# Quenching of the spin–orbit splitting in the linear $E\otimes e$ problem

In the model of a trigonal centre defined below, spin–orbit coupling splits a $^2E$ term, an orbital doublet with spin 1/2, into two pairs of states. If the doublet is also coupled to a degenerate vibration, the splitting is, to first order in the spin–orbit coupling, multiplied by a quenching factor $d$. We derive $d$ for weak and for strong coupling and relate it to the angular momentum of the vibration. At each **Predict**, work out an answer before you read on.

## 1. Premises

1. **Electronic states.** Two orbital states $|+\rangle$ and $|-\rangle$ of a centre with a threefold axis form a doublet $E$. They do not depend on the nuclear coordinates, and the model contains no other orbital state. The Pauli matrices act on this pair, with $\sigma_z|\pm\rangle=\pm|\pm\rangle$ and $\sigma_x|\pm\rangle=|\mp\rangle$.
2. **Vibration.** There is one doubly degenerate harmonic mode $e$ of angular frequency $\omega$ and effective mass $\mu$. Its coordinates $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$ are measured in units of $\sqrt{\hbar/\mu\omega}$. Energies are in units of $\hbar\omega$ unless a unit is shown, and angular momenta are in units of $\hbar$.
3. **Vibronic coupling.** The coupling is linear in the coordinates and has the form $k(x\sigma_x+y\sigma_y)$, with a constant $k>0$.
4. **Spin–orbit coupling.** The spin has the projection $\Sigma=\pm\tfrac12$ on the axis. The spin–orbit energy is $\Delta\,\Sigma\,\sigma_z$, where the energy $\Delta>0$ does not depend on the coordinates. We write $\delta=\Delta/\hbar\omega$.

No term changes $\Sigma$, so we may treat it as a number. The Hamiltonian is

$$H=H_0+b\,\sigma_z,\qquad b=\delta\,\Sigma, \tag{1}$$

$$H_0=-\tfrac12\nabla^2+\tfrac12\rho^2+kW,\qquad W=x\sigma_x+y\sigma_y=\rho\begin{pmatrix}0&e^{-i\varphi}\\ e^{i\varphi}&0\end{pmatrix}. \tag{2}$$

Without vibronic coupling, $\sigma_z$ is conserved and the spin–orbit energies are $\pm\Delta/2$. The unquenched splitting is therefore $\Delta$.

> **Predict.** Set $b=0$ and clamp the nuclei at some $\rho>0$. What are the two potential energies, and what is the mean of $\sigma_z$ in each electronic eigenstate?

Since $W^2=\rho^2$ and $W$ has zero trace, its eigenvalues are $\pm\rho$. The two adiabatic sheets are

$$V_\pm(\rho)=\tfrac12\rho^2\pm k\rho .$$

They meet in a conical intersection at $\rho=0$. The lower sheet has a circular trough at $\rho=k$, which lies $k^2/2$ below the intersection. This depth is the Jahn–Teller energy $E_{\rm JT}$, and it defines the coupling parameter

$$D=\frac{E_{\rm JT}}{\hbar\omega}=\frac{k^2}{2}. \tag{3}$$

The eigenvectors of $W$ are $(e^{-i\varphi/2}|+\rangle\pm e^{i\varphi/2}|-\rangle)/\sqrt2$. Each contains $|+\rangle$ and $|-\rangle$ with equal weight, so the mean of $\sigma_z$ vanishes on either sheet. A state confined to one sheet thus has no first-order spin–orbit energy, and we have to keep both sheets.

## 2. The conserved angular momentum

The vibrational angular momentum is $\ell=-i\,\partial/\partial\varphi$. Its eigenvalues are integers, because the wave function is single-valued in the fixed basis $|\pm\rangle$.

> **Predict.** The operator $W$ turns $|+\rangle$ into $|-\rangle$ and multiplies by $e^{i\varphi}$. Which combination of $\ell$ and $\sigma_z$ does it leave unchanged?

In that step $\ell$ rises by 1 while $\sigma_z$ falls by 2, so the combination is $\ell+\sigma_z/2$. The commutators confirm this:

$$[\ell,W]=\rho\begin{pmatrix}0&-e^{-i\varphi}\\ e^{i\varphi}&0\end{pmatrix}=-\tfrac12[\sigma_z,W].$$

All other terms of $H$ commute with $\ell$ and with $\sigma_z$ separately. Hence

$$J=\ell+\tfrac12\sigma_z \tag{4}$$

is conserved, with eigenvalues $j=\pm\tfrac12,\pm\tfrac32,\dots$ For the lowest eigenstate of $H_0$ with a given $j$ we define

$$d=\langle\sigma_z\rangle .$$

This is the weight of $|+\rangle$ minus the weight of $|-\rangle$, so $|d|\le1$. Taking the mean of (4) gives, at every coupling strength,

$$\boxed{\langle\ell\rangle=j-\frac d2}. \tag{5}$$

To relate $j$ to $-j$, let $T$ be complex conjugation of both components followed by multiplication with $\sigma_x$. Conjugation reverses $\ell$ and $\sigma_y$. The transformation with $\sigma_x$ reverses $\sigma_y$ and $\sigma_z$. Together they leave $H_0$ unchanged and reverse $\ell$, $\sigma_z$ and $J$. The states with $j$ and $-j$ therefore have the same energy at $b=0$ and opposite values of $d$. For $b\ne0$, the spectrum at $(-j,b)$ equals the spectrum at $(j,-b)$.

From here on, "the $j=\tfrac12$ level" means the lowest level with that $j$, and $d$ refers to it unless another $j$ is shown.

## 3. The matrix for $j=\tfrac12$

Let $a_x$ and $a_y$ be the lowering operators of the two oscillators, so that $x=(a_x+a_x^\dagger)/\sqrt2$ and likewise for $y$. The circular operators $a_\pm=(a_x\mp ia_y)/\sqrt2$ have occupation numbers $n_\pm$. The oscillator energy is $n_++n_-+1$, and

$$\ell=n_+-n_-,\qquad x+iy=a_+^\dagger+a_- .$$

> **Predict.** How many basis states with $j=\tfrac12$ have a given total number of quanta $n=n_++n_-$?

There is one for each $n$. By (4), the orbital state $|+\rangle$ requires $\ell=0$ and hence an even $n$. The state $|-\rangle$ requires $\ell=1$ and hence an odd $n$. In the notation $|\pm;n_+,n_-\rangle$ the basis is

$$|2m\rangle=|+;m,m\rangle,\qquad |2m+1\rangle=|-;m+1,m\rangle,\qquad m=0,1,2,\dots$$

In this basis $\sigma_z$ is diagonal, with entries $(-1)^n$.

The part of $W$ that leads from $|+\rangle$ to $|-\rangle$ is $a_+^\dagger+a_-$. The operator $a_+^\dagger$ takes $|2m\rangle$ to $|2m+1\rangle$ with the factor $\sqrt{m+1}$. The operator $a_-$ takes $|2m+2\rangle$ to $|2m+1\rangle$ with the same factor. The remaining elements follow because $W$ is Hermitian:

$$H=\begin{pmatrix}1+b&k&0&0&\cdots\\ k&2-b&k&0&\cdots\\ 0&k&3+b&\sqrt2\,k&\cdots\\ 0&0&\sqrt2\,k&4-b&\cdots\\ \vdots&\vdots&\vdots&\vdots&\ddots\end{pmatrix}. \tag{6}$$

The diagonal elements are $n+1+(-1)^nb$. The element between $n$ and $n+1$ is $k\sqrt{\lfloor n/2\rfloor+1}$, where $\lfloor n/2\rfloor$ is the integer part of $n/2$.

None of these off-diagonal elements vanishes for $k>0$. For a given eigenvalue, the first component of an eigenvector then fixes all the others, row by row. Every eigenvalue of (6) is therefore nondegenerate.

## 4. The splitting for small $\Delta$

Call the lowest eigenvalue of (6) $E(b)$. At $b=0$, four states have the energy $E(0)$: those with $j=\pm\tfrac12$ and $\Sigma=\pm\tfrac12$.

> **Predict.** Into how many levels does spin–orbit coupling split these four states? Does the splitting contain a term in $\Delta^2$?

The four states do not mix, because $j$ and $\Sigma$ are both conserved. By the symmetry $T$ they form two pairs, the Kramers doublets:

| States $(j,\Sigma)$ | Energy |
|---|---|
| $(\tfrac12,\tfrac12)$ and $(-\tfrac12,-\tfrac12)$ | $E(\delta/2)$ |
| $(\tfrac12,-\tfrac12)$ and $(-\tfrac12,\tfrac12)$ | $E(-\delta/2)$ |

In ordinary energy units their separation is

$$S=\hbar\omega\,[E(\delta/2)-E(-\delta/2)]. \tag{7}$$

Let $G$ be the distance from $E(0)$ to the next eigenvalue of (6) at $b=0$. The perturbation series of an isolated nondegenerate eigenvalue converges when the norm of the perturbation is less than half the distance to the rest of the spectrum. The norm of $b\sigma_z$ is $\delta/2$, so $E(b)$ may be expanded in powers of $b$ for $\delta<G$. The Hellmann–Feynman theorem gives the linear coefficient:

$$\left.\frac{\partial E}{\partial b}\right|_{b=0}=\langle\sigma_z\rangle=d. \tag{8}$$

The even powers of $b$ shift both doublets equally and cancel in (7). There is thus no term in $\Delta^2$, and

$$\boxed{S=\Delta\,[\,d+O(\delta^2)\,]}. \tag{9}$$

For small $\Delta$ the splitting is $d\,\Delta$, where $d$ is a property of the vibronic problem without spin.

## 5. Weak coupling

At $k=0$ the $j=\tfrac12$ level is the basis state $n=0$, for which $d=1$.

> **Predict.** The coupling mixes in the state $n=1$ with an amplitude of order $k$. By how much does $d$ fall, to lowest order in $D$?

Set $b=0$, write $E=1+\varepsilon$, and expand the state as $\sum_n c_n|n\rangle$ with $c_0=1$. The first three rows of the eigenvalue equation of (6) are

$$kc_1=\varepsilon,$$

$$k+(1-\varepsilon)c_1+kc_2=0,$$

$$kc_1+(2-\varepsilon)c_2+\sqrt2\,kc_3=0.$$

It takes $n$ applications of $kW$ to reach $|n\rangle$ from $|0\rangle$, so $c_n$ begins at order $k^n$. Reversing the sign of $k$ is undone by $c_n\to(-1)^nc_n$, so each series advances in steps of $k^2$.

At lowest order, the second row gives $c_1=-k$. The first row then gives $\varepsilon=-k^2$, and the third gives $c_2=k^2/2$. Putting these back into the second row yields the next order:

$$c_1=-k\,\frac{1+c_2}{1-\varepsilon}=-k+\tfrac12k^3+O(k^5),\qquad \varepsilon=-k^2+\tfrac12k^4+O(k^6).$$

The weight $P$ of the orbital state $|-\rangle$ is the weight of the odd $n$:

$$P=\frac{c_1^2+c_3^2+\cdots}{1+c_1^2+c_2^2+\cdots}=\frac{k^2-k^4+O(k^6)}{1+k^2+O(k^4)}=k^2-2k^4+O(k^6).$$

Weight that moves from $|+\rangle$ to $|-\rangle$ counts twice in $d$, since $d=(1-P)-P=1-2P$. With $k^2=2D$,

$$\boxed{d=1-2k^2+4k^4+O(k^6)=1-4D+16D^2+O(D^3)}. \tag{10}$$

The coefficient 4 of $D$ is the product of two factors of 2: one from the reversal of $\sigma_z$, the other from the definition (3).

## 6. Strong coupling

### The radial equation

For large $k$ we expand about the trough. First we separate the angle, for any $j$, by writing

$$\Psi=\frac{1}{\sqrt{2\pi\rho}}\begin{pmatrix}e^{i(j-1/2)\varphi}\,u_+(\rho)\\ e^{i(j+1/2)\varphi}\,u_-(\rho)\end{pmatrix}. \tag{11}$$

This function is single-valued and satisfies $J\Psi=j\Psi$. Its norm is $\int_0^\infty(u_+^2+u_-^2)\,\mathrm d\rho$, where the radial functions are taken real.

> **Predict.** What do $W$, $\sigma_z$ and $\ell^2/(2\rho^2)$ become when they act on the pair $(u_+,u_-)$?

The phases in (11) cancel those in $W$, which becomes $\rho\,\sigma_x$. The matrix $\sigma_z$ is unchanged. The operator $\ell$ becomes $j-\sigma_z/2$, and with $\sigma_z^2=1$ the angular kinetic energy is

$$\frac{(j-\sigma_z/2)^2}{2\rho^2}=\frac{j^2}{2\rho^2}+\frac{1}{8\rho^2}-\frac{j\,\sigma_z}{2\rho^2}.$$

The radial kinetic energy acts on each component as

$$-\frac{1}{2\rho}\,\partial_\rho\!\left(\rho\,\partial_\rho\frac{u}{\sqrt\rho}\right)=\frac{1}{\sqrt\rho}\left(-\frac12u''-\frac{u}{8\rho^2}\right).$$

The two terms in $1/(8\rho^2)$ cancel, and $H_0$ reduces to

$$H_j=-\tfrac12\partial_\rho^2+\tfrac12\rho^2+\frac{j^2}{2\rho^2}+k\rho\,\sigma_x-\frac{j\,\sigma_z}{2\rho^2}. \tag{12}$$

### The term that mixes the sheets

In this representation the lower and upper sheets are the eigenvectors of $\sigma_x$,

$$|L\rangle=\frac{|+\rangle-|-\rangle}{\sqrt2},\qquad |U\rangle=\frac{|+\rangle+|-\rangle}{\sqrt2},$$

with eigenvalues $-1$ and $+1$. The matrix $\sigma_z$ exchanges them.

> **Predict.** Which term of (12) connects the sheets? Divide its size in the trough by the distance between the sheets to find the power of $k$ in $d$.

The last term, $-j\sigma_z/(2\rho^2)$, is the non-adiabatic coupling; the other terms are diagonal in $|L\rangle$ and $|U\rangle$. At $\rho=k$ its size is $j/(2k^2)$, and the sheets are $2k^2$ apart. The ratio suggests a mixing amplitude $j/(4k^4)$, which we now derive.

Write the radial state as $u_L|L\rangle+u_U|U\rangle$, normalised to one. Because $\sigma_z$ exchanges the sheets,

$$d=2\int_0^\infty u_Lu_U\,\mathrm d\rho. \tag{13}$$

With the abbreviation

$$A=-\tfrac12\partial_\rho^2+\tfrac12\rho^2-k\rho+\frac{j^2}{2\rho^2}-E,$$

the eigenvalue equation of (12) becomes the pair

$$A\,u_L=\frac{j}{2\rho^2}\,u_U,\qquad (A+2k\rho)\,u_U=\frac{j}{2\rho^2}\,u_L. \tag{14}$$

Let $k\to\infty$ at fixed $j$, and put $\rho=k+s$ with $s$ of order one. Then

$$A=-\tfrac12\partial_s^2+\tfrac12s^2-\frac{k^2}{2}+\frac{j^2}{2k^2}-\frac{j^2s}{k^3}-E+O(k^{-4}).$$

We make two omissions and check both afterwards. First, drop the right side of the first equation in (14). What remains is a harmonic oscillator centred at $s=j^2/k^3$, whose lowest state is

$$u_L=\pi^{-1/4}e^{-s^2/2}\left[1+\frac{j^2s}{k^3}+O(k^{-4})\right],\qquad E=-\frac{k^2}{2}+\frac12+\frac{j^2}{2k^2}+O(k^{-4}).$$

Second, drop $A$ beside $2k\rho$ in the second equation. This gives

$$u_U=\frac{j}{4k\rho^3}\,u_L=\frac{j}{4k^4}\left(1-\frac{3s}{k}+\frac{6s^2}{k^2}-\cdots\right)u_L. \tag{15}$$

By (15), the term dropped from the first equation is of order $k^{-6}u_L$, beyond the orders kept. The weight of the upper sheet is of order $k^{-8}$, so it does not affect the normalisation at these orders either.

For the second omission, note that $A$ annihilates $u_L$ up to order $k^{-6}$. The function $s\,u_L$ is, at leading order, the first excited state of the oscillator, so $A$ returns it with the factor 1. The ratio of the dropped term $Au_U$ to the retained term $2k\rho\,u_U$ is therefore $-3s/(2k^3)$ at leading order. It is of order $k^{-3}$ and odd in $s$.

### The quenching factor

Insert (15) into (13) and integrate the expansion term by term. The limits may be extended to $s=\pm\infty$, because the Gaussian weight at $\rho=0$ is $e^{-k^2}$, which falls faster than any power of $1/k$. All terms of relative order $k^{-1}$ and $k^{-3}$ are odd in $s$ and integrate to zero. The mean of $s^2$ is $\tfrac12$, so the term $6s^2/k^2$ contributes $3/k^2$. The result is the asymptotic expansion

$$d=\frac{j}{2k^4}\left[1+\frac{3}{k^2}+O(k^{-4})\right]. \tag{16}$$

For $j=\tfrac12$ and $k^2=2D$,

$$\boxed{d=\frac{1}{16D^2}\left[1+\frac{3}{2D}+O(D^{-2})\right]}. \tag{17}$$

The factor $d$ is linear in the amplitude on the upper sheet. It therefore falls as $k^{-4}$, although the weight of that sheet falls as $k^{-8}$.

> **Predict.** Can you recover the leading term of (16) from the energy, using (8)?

Adding $b\sigma_z$ to (12) changes the element between the sheets to $b-j/(2\rho^2)$. At $\rho=k$ it lowers the lower sheet, in second order, by

$$\frac{1}{2k^2}\left(b-\frac{j}{2k^2}\right)^2 .$$

The part of the energy that is linear in $b$ is $+bj/(2k^4)$, so (8) gives $d=j/(2k^4)$ again. At strong coupling the splitting is the cross term between the spin–orbit coupling and the non-adiabatic coupling.

## 7. The vibrational angular momentum

> **Predict.** In the $j=\tfrac12$ level, $\ell$ takes the values 0 and 1. What does its mean approach as $D$ grows?

The value $\ell=1$ goes with the orbital state $|-\rangle$, so $\langle\ell\rangle=P=(1-d)/2$, in agreement with (5). Equations (10) and (17) give

$$\langle\ell\rangle=2D-8D^2+O(D^3)\qquad(D\to0),$$

$$\langle\ell\rangle=\frac12-\frac{1}{32D^2}+O(D^{-3})\qquad(D\to\infty).$$

The total $j=\tfrac12$ is shared between an electronic part $d/2$ and a vibrational part $\langle\ell\rangle$. Between the two limits it passes from the electrons to the vibration. The spin couples to the electronic part, and by (9) the splitting shrinks, to first order in $\Delta$, by the same factor as that part.

All these results rest on premises 1 to 4. Equation (5) needs nothing further. Equation (9) is an expansion in $\delta$ that converges for $\delta<G$. Equation (10) is an expansion for small $D$, and (16) is an expansion for large $k$ at fixed $j$ for the lowest radial state.

## 8. Numerical illustration: a $^2E$ state of a trigonal defect

Take a model point defect in a semiconductor, with a threefold axis, a $^2E$ state and one localised $e$ vibration, that obeys premises 1 to 4. We assume a vibrational quantum $\hbar\omega$ of 50 meV and a spin–orbit parameter $\Delta$ of 5 meV, so that $\delta$ is 0.10. We compare three assumed Jahn–Teller energies: 1 meV, 25 meV and 500 meV. All results below belong to this model.

> **Predict.** Find $D$ for each case and decide whether (10) or (17) describes it. In which case is the splitting less than a hundredth of $\Delta$?

To obtain $d$ without an expansion in $D$, we diagonalise the first 60 rows and columns of (6). We evaluate (8) as a central difference at $b=\pm$0.0001. The last two rows of the table compare the first-order splitting $d\,\Delta$ with the splitting (7), found by diagonalising at $b=\pm\delta/2$.

| Quantity | Weak | Intermediate | Strong |
|---|---|---|---|
| $E_{\rm JT}$ (meV) | 1 | 25 | 500 |
| $D$ | 0.0200 | 0.500 | 10 |
| Gap $G$ | 1.04 | 1.25 | 1.00 |
| $d$ from the matrix | 0.9259 | 0.297 | 7.38 × 10⁻⁴ |
| $d$ from (10) | 0.9264 | 3 | – |
| $d$ from (17) | – | 1 | 7.19 × 10⁻⁴ |
| $\langle\ell\rangle$ from (5) | 0.0371 | 0.3515 | 0.4996 |
| $d\,\Delta$ (meV) | 4.629 | 1.485 | 0.003690 |
| $S$ from (7) (meV) | 4.626 | 1.484 | 0.003690 |

In all three cases $\delta<G$, and $d\,\Delta$ agrees with $S$ to within 1 percent.

In the weak case the series (10) reproduces $d$ to better than one part in a thousand. In the intermediate case both expansions give more than twice the value from the matrix, so $d$ has to be taken from (6). In the strong case the leading term $1/(16D^2)$ is 6.25 × 10⁻⁴, and the correction in (17) brings it to within 5 percent of the value from the matrix. This is the case in which the splitting is less than a hundredth of $\Delta$.

Over what range of $D$ can each expansion be trusted? The figure shows $d$ for the $j=\tfrac12$ level on logarithmic axes, with the result from the matrix (6) as a curve and the values of (10) and (17) as points. The curve follows (10) for $D\ll1$ and approaches (17), falling as $D^{-2}$, for $D\gg1$; around the intermediate case, $D=0.500$, both expansions lie well above it.

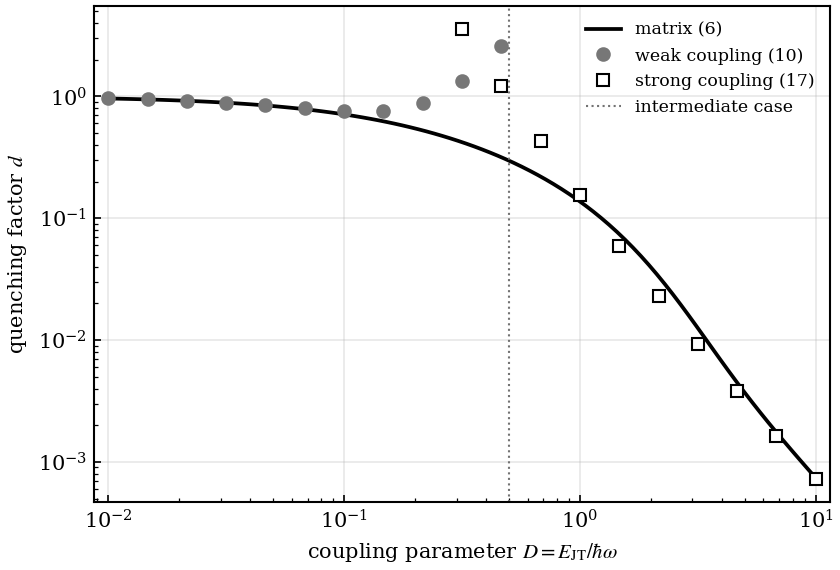

With the same $\Delta$ of 5 meV throughout, the splitting of the model defect falls from 4.63 meV in the weak case to 0.00369 meV in the strong case. Without spin–orbit coupling, its mean vibrational angular momentum rises from 0.0371 to 0.4996, out of the conserved total $j=\tfrac12$.